Dear colleague,

You asked when an exciton in $\alpha$- or $\beta$-perylene should stay spread over the crystal and when it should dig its own hole in the lattice. The answer depends on two energies, the transfer energy $|J|$ and the relaxation energy $\lambda$, and on the number $d$ of directions in which the exciton can hop. I derive it below and then put numbers into two model crystals, one for each form.

\paragraph{Premises.} One exciton lives on an infinite, perfect lattice with one molecule per site: a chain ($d=1$), a square lattice ($d=2$) or a simple cubic lattice ($d=3$). Its amplitudes $\psi_n$ satisfy $\sum_n|\psi_n|^2=1$. Transfer connects nearest neighbours with matrix element $-|J|$. If your $J$ is positive, reverse the sign of $\psi_n$ on every second site, in checkerboard fashion; this turns $J$ into $-|J|$ and leaves all $|\psi_n|^2$ unchanged. Each molecule has one harmonic coordinate $q_n$ of stiffness $K$, and excitation pulls on it with a force $g$. The lattice is adiabatic: the $q_n$ are classical and their kinetic energy is dropped. With $\varepsilon_0$ the excitation energy of a molecule held at $q_n=0$, the total energy is
\begin{equation}
\mathcal H=\varepsilon_0-|J|\sum_{\langle nm\rangle}(\psi_n^*\psi_m+\psi_m^*\psi_n)+\sum_n\left(\tfrac12Kq_n^2-g\,q_n|\psi_n|^2\right),
\label{eq:H}
\end{equation}
where $\langle nm\rangle$ counts each bond once.

\paragraph{Eliminating the lattice.} Completing the square gives
\begin{equation}
\tfrac12Kq_n^2-gq_n|\psi_n|^2=\tfrac12K\left(q_n-\frac{g|\psi_n|^2}{K}\right)^2-\lambda|\psi_n|^4,\qquad \lambda=\frac{g^2}{2K}.
\label{eq:square}
\end{equation}
The minimum lies at $q_n=g|\psi_n|^2/K$. For an exciton confined to one molecule the energy gained is $\lambda$, which is therefore the relaxation energy of a single molecule.

Each site belongs to $2d$ bonds, so $\sum_{\langle nm\rangle}|\psi_n-\psi_m|^2=2d-\sum_{\langle nm\rangle}(\psi_n^*\psi_m+\psi_m^*\psi_n)$. I measure energy from the bottom of the free band, $\varepsilon_0-2d|J|$. Then
\begin{equation}
E[\psi]=|J|\,T-\lambda S,\qquad T=\sum_{\langle nm\rangle}|\psi_n-\psi_m|^2,\qquad S=\sum_n|\psi_n|^4 .
\label{eq:E}
\end{equation}
The free exciton is the limit of unlimited spreading, $T\to0$ and $S\to0$, with $E\to0$. I call a state trapped if $E<0$. The band extends from $-2d|J|$ to $+2d|J|$ about $\varepsilon_0$, so its half-width is $2d|J|$.

If $\psi$ varies slowly from site to site, differences become derivatives and sums become integrals. With the lattice spacing as unit of length,
\begin{equation}
E[\psi]=|J|\int|\nabla\psi|^2\,d^dx-\lambda\int|\psi|^4\,d^dx .
\label{eq:cont}
\end{equation}

\paragraph{One dimension: the soliton.} Replacing $\psi$ by $|\psi|$ does not raise the gradient term and leaves the quartic term alone, so take $\psi\ge0$. Let $N(x)=\int_{-\infty}^x\psi^2\,dx'$, which rises from 0 to 1. For any $\kappa>0$,
\begin{equation}
0\le\int\left[\psi'+\kappa\psi(2N-1)\right]^2dx=\int\psi'^2dx-2\kappa\int\psi^4dx+\frac{\kappa^2}{3}.
\label{eq:bog}
\end{equation}
The cross term is $\kappa\int(\psi^2)'(2N-1)\,dx$. Integrating by parts, with $\psi\to0$ at both ends and $N'=\psi^2$, gives $-2\kappa\int\psi^4dx$. The last term is $\kappa^2\int_0^1(2N-1)^2dN=\kappa^2/3$.

Now choose $\kappa=\lambda/(2|J|)$ and multiply by $|J|$. The first two terms become $E[\psi]$, hence
\begin{equation}
E[\psi]\ \ge\ -\frac{|J|\kappa^2}{3}=-\frac{\lambda^2}{12|J|}.
\label{eq:bound}
\end{equation}
Equality requires $\psi'=-\kappa\psi(2N-1)$. Multiplying by $2\psi$ gives $N''=-2\kappa(2N-1)N'=\left[2\kappa(N-N^2)\right]'$. Integration from $-\infty$, where $N$ and $N'$ vanish, yields $N'=2\kappa N(1-N)$. Its solution is $N=1/(1+e^{-2\kappa(x-x_0)})$, and since $\psi^2=N'$,
\begin{equation}
\psi(x)=\sqrt{\frac{\kappa}{2}}\;\mathrm{sech}\,\kappa(x-x_0),\qquad \kappa=\frac{\lambda}{2|J|},\qquad E_{\rm sol}=-\frac{\lambda^2}{12|J|}.
\label{eq:sol}
\end{equation}
This is the lowest state of the continuum chain, for every $\lambda>0$. The centre $x_0$ is arbitrary. The slow-variation premise requires $\kappa\ll1$.

To see that no barrier protects the free state, give the same profile an arbitrary inverse width $p$. Its integrals are $\int\psi'^2dx=p^2/3$ and $\int\psi^4dx=p/3$, so
\begin{equation}
E(p)=\frac{|J|p^2-\lambda p}{3},\qquad \frac{dE}{dp}=\frac{2|J|p-\lambda}{3}<0\quad\text{for } 0<p<\kappa .
\label{eq:path}
\end{equation}
The energy falls all the way from the free exciton, $p\to0$, to the soliton.

\paragraph{What you would see in emission.} Let the molecules return to the ground state with the same stiffness $K$ and with their minimum at $q_n=0$, while the coordinates stay frozen during the transition. The elastic energy $\sum_n\frac12Kq_n^2=\lambda S$ then remains in the crystal. Relative to the free band bottom the photon energy is $E-\lambda S$. For the soliton $S=\kappa/3$, and
\begin{equation}
\Delta_{\rm em}=-\frac{\lambda^2}{12|J|}-\frac{\lambda^2}{6|J|}=-\frac{\lambda^2}{4|J|},
\label{eq:em}
\end{equation}
three times the binding energy.

\paragraph{Scaling in $d$ dimensions.} Take any normalised smooth profile $\varphi$ and compress it: $\psi(x)=\kappa^{d/2}\varphi(\kappa x)$, where $\kappa$ is now a free inverse width. With $A=\int|\nabla\varphi|^2d^dx$ and $B=\int|\varphi|^4d^dx$, equation \eqref{eq:cont} gives
\begin{equation}
E(\kappa)=|J|A\kappa^2-\lambda B\kappa^d .
\label{eq:scale}
\end{equation}
For $d=1$ the attractive term wins at small $\kappa$, as found above. For $d=2$ both terms scale alike and the sign of $|J|A-\lambda B$ decides: there is a threshold in $\lambda$. For $d=3$ the energy first rises, peaks at $\kappa_*=2|J|A/(3\lambda B)$ with height $|J|A\kappa_*^2/3$, and then falls. For $d=3$, and for $d=2$ above threshold, the continuum energy has no lower limit. The lattice supplies one, since $S\le1$ in \eqref{eq:E} gives $E\ge-\lambda$. The trapped state must therefore be treated on the lattice itself.

\paragraph{A lattice bound.} Write $f_n=|\psi_n|$, and let $T_x,T_y,T_z$ be the parts of $T$ from bonds along each axis. By the triangle inequality, replacing $\psi$ by $f$ does not increase them. On one line of sites, approach site $n$ from both ends, where $f\to0$:
\begin{equation}
2f_n^2\le\sum_m|f_{m+1}-f_m|(f_{m+1}+f_m)\le2\Big[\sum_m(f_{m+1}-f_m)^2\Big]^{1/2}\Big[\sum_mf_m^2\Big]^{1/2}.
\label{eq:line}
\end{equation}
The second step is the Cauchy--Schwarz inequality with $(a+b)^2\le2a^2+2b^2$.

Consider one plane of fixed $z$, with weight $F_z=\sum_{xy}f^2$ and in-plane bond sums $T_x(z)$ and $T_y(z)$. Bound one factor $f^2$ in $f^4$ by its maximum along $x$ and the other by its maximum along $y$. The double sum factorises. Applying \eqref{eq:line} to each line, and Cauchy--Schwarz to the sum over lines, gives
\begin{equation}
\sum_{xy}f^4\le F_z\sqrt{T_x(z)T_y(z)} .
\label{eq:plane}
\end{equation}
For $d=2$ there is one plane with $F=1$, so $S\le\sqrt{T_xT_y}\le T/2$. For $d=3$, the same argument along $z$ gives $F_z\le\sum_{xy}\max_zf^2\le\sqrt{T_z}$. Summing \eqref{eq:plane} over $z$, with Cauchy--Schwarz and then the inequality of arithmetic and geometric means,
\begin{equation}
S\le\sqrt{T_xT_yT_z}\le\left(\frac T3\right)^{3/2}\qquad(d=3).
\label{eq:S3}
\end{equation}

\paragraph{The barrier in three dimensions.} It follows that
\begin{equation}
E\ge|J|T-\lambda\left(\frac T3\right)^{3/2},
\label{eq:E3}
\end{equation}
which is positive for $0<T<27J^2/\lambda^2$. However strong the coupling, a widely spread exciton pays to contract. A trapped state has $T>27J^2/\lambda^2$, so every continuous route to it from the free limit passes $T=12J^2/\lambda^2$, where the right-hand side of \eqref{eq:E3} peaks. The barrier height $E_b$ thus obeys
\begin{equation}
E_b\ge\frac{4|J|^3}{\lambda^2}.
\label{eq:barrier}
\end{equation}
This also holds if the lattice coordinates follow a path of their own, because by \eqref{eq:square} the energy at given $\psi$ is lowest for the relaxed lattice.

\paragraph{Where trapping wins.} Put the exciton on one molecule. Then $T=2d$, $S=1$ and
\begin{equation}
E_{\rm site}=2d|J|-\lambda .
\label{eq:site}
\end{equation}
A trapped state therefore exists whenever $\lambda$ exceeds the half-bandwidth $2d|J|$. Conversely, for $d=2$ the bound $S\le T/2$ gives $T\ge2S$. For $d=3$, if $T\ge3$ then $T\ge3S$ because $S\le1$; if $T<3$, \eqref{eq:S3} gives $S\le(T/3)\sqrt{T/3}<T/3$. In both dimensions $T\ge dS$, so $E\ge(d|J|-\lambda)S$, and no trapped state exists for $\lambda\le d|J|$. The threshold lies between half the half-bandwidth and the half-bandwidth.

A trial state with tails narrows this range. Let $\psi_n\propto a^{|n_1|+\dots+|n_d|}$ with $0\le a<1$; $a=0$ is the single site and $a\to1$ the free exciton. Geometric series give, for each axis, the neighbour overlap $2a/(1+a^2)$ and the quartic sum $P$:
\begin{equation}
T=\frac{2d(1-a)^2}{1+a^2},\qquad S=P^d,\qquad P=\frac{(1-a^2)(1+a^4)}{(1+a^2)^3}.
\label{eq:trial}
\end{equation}
For $d=1$ and $a\to1$, $T\approx(1-a)^2$ while $S\approx(1-a)/2$, so $E<0$ close to the free limit for any $\lambda>0$: the discrete chain has no threshold either. For $d=3$, the smallest $T/S$ in this family shows that trapping has set in by $\lambda=5.42\,|J|$, somewhat below the half-bandwidth $6|J|$. Above the threshold, free and trapped excitons coexist in three dimensions, separated by the barrier \eqref{eq:barrier}.

\paragraph{Two model crystals.} For the $\alpha$ and $\beta$ forms I take simple cubic model crystals with an assumed common $\lambda=40$ meV and assumed transfer energies $|J_\alpha|=5$ meV and $|J_\beta|=50$ meV. The results belong to these models; they do not establish which behaviour perylene itself shows.

In the $\alpha$ model $\lambda/|J_\alpha|=8.00$, above the value 6 that guarantees trapping. The single-site energy \eqref{eq:site} is $-10.0$ meV, and the best trial state \eqref{eq:trial}, at $a=0.065$, lowers it to $-11.9$ meV. Along the trial family the energy climbs to $3.30$ meV between the free and trapped ends. The lowest barrier over all routes is at least $0.312$ meV by \eqref{eq:barrier} and at most this trial value. An exciton created free can thus remain free at zero temperature in the adiabatic model, although a lower state exists.

Contracting from the free end at $a=1$, the exciton on the cubic lattice must climb a barrier before its energy drops below zero, whereas on a chain the energy falls from the start. The curves show the energy of the trial state \eqref{eq:trial} against $a$ for $d=3$ and $d=1$, both with $\lambda=40$ meV and $|J|=|J_\alpha|=5$ meV.

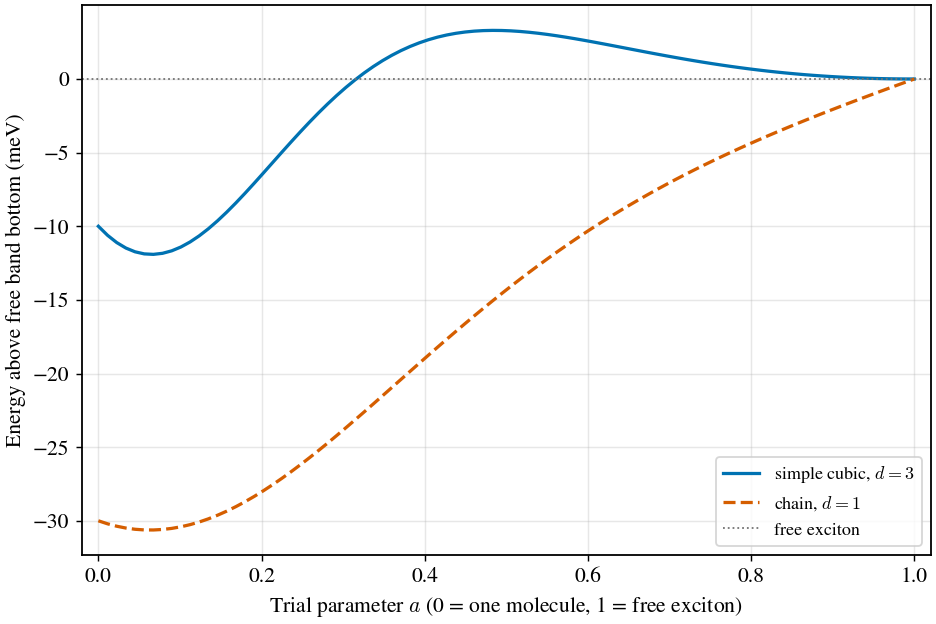

In the $\beta$ model $\lambda/|J_\beta|=0.800$, below 3, so no trapped state exists. Now cut the transfer between chains and keep $|J_\beta|$ along one axis. Equation \eqref{eq:sol} gives $\kappa=0.400$, a decay length $1/\kappa$ of $2.50$ molecules and
\begin{equation}
E_{\rm sol}=-\frac{\lambda^2}{12|J_\beta|}=-2.67\ \mathrm{meV}.
\label{eq:num}
\end{equation}
Evaluating \eqref{eq:E} for the same profile, sampled at the molecules and renormalised, gives $-2.72$ meV, within a twentieth of the continuum value. The emission shift \eqref{eq:em} is $-8.00$ meV from the chain's band bottom. With $\lambda$ and $|J_\beta|$ unchanged, removing two hopping directions has turned an exciton that cannot trap into one that traps without a barrier.

With best regards,

Your colleague in theory